# What does the fourth derivative count?

A free Dirac field in infinite volume, at temperature $T$ and chemical potential $\mu$, has pressure $P=P_++P_-$, measured from the vacuum: a particle share plus an antiparticle share. For zero mass, orange shows the fourth derivative of $P_+$ with respect to $\mu$, and dash-dotted blue that of $P_-$. Black is their sum; dashed green is the same sum for mass $m=4T$.

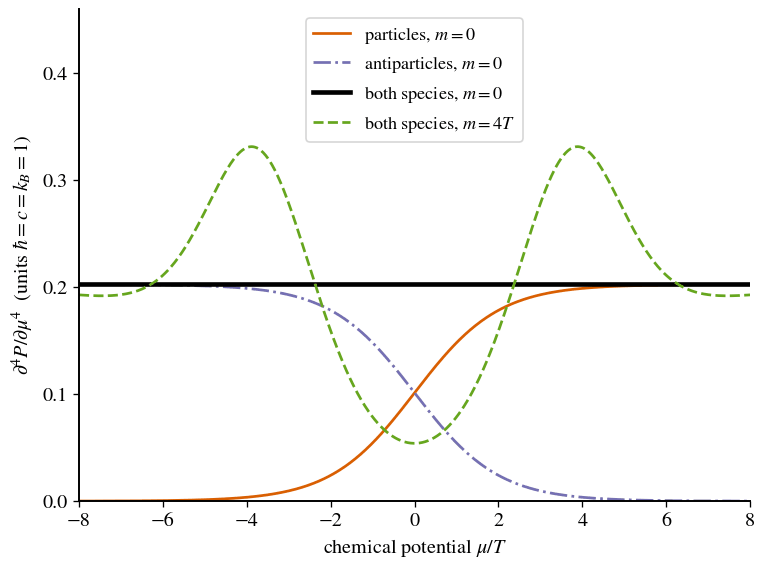

Divide the orange curve by the height of the black line. **Which quantity does this ratio equal at every $\mu/T$?**

**A.** The occupation of a particle state at momentum $p=0$  
**B.** The particles' fraction of the total pressure  
**C.** The particles' fraction of all particles and antiparticles  
**D.** The occupation of a particle state at a typical thermal momentum, $p=3T$

## Answer: A

The first derivative of the particle pressure is the particle density, an integral of the occupation with weight $p^2/\pi^2$. Three more derivatives, moved onto $p^2$ by parts, remove the integral and leave only its lower end:

$$\frac{\partial^4P_+}{\partial\mu^4}=\frac{2}{\pi^2}\,\frac{1}{e^{-\mu/T}+1}.$$

- **D fails at the orange-blue crossing.** Its occupation reaches one half only at $\mu=3T$.
- **B and C pass that test**, since the species are balanced at $\mu=0$. Go to $\mu=2T$ and form the ratio there. B requires 0.98 and C 0.97, while A requires 0.88. Pressure and number collect contributions from all momenta; the orange curve keeps only the edge.

## What the other curves add

Blue is the antiparticle occupation at $p=0$, $1/(e^{\mu/T}+1)$, on the same scale. The two occupations add to one at every $\mu$, so black is flat.

Green shows where the rule stops. With a mass, the two $p=0$ occupations add to less than one, so edge counting would keep green below black. Its humps break that bound: in terms of energy $E$, the weight is now $E\sqrt{E^2-m^2}$, which three derivatives do not remove.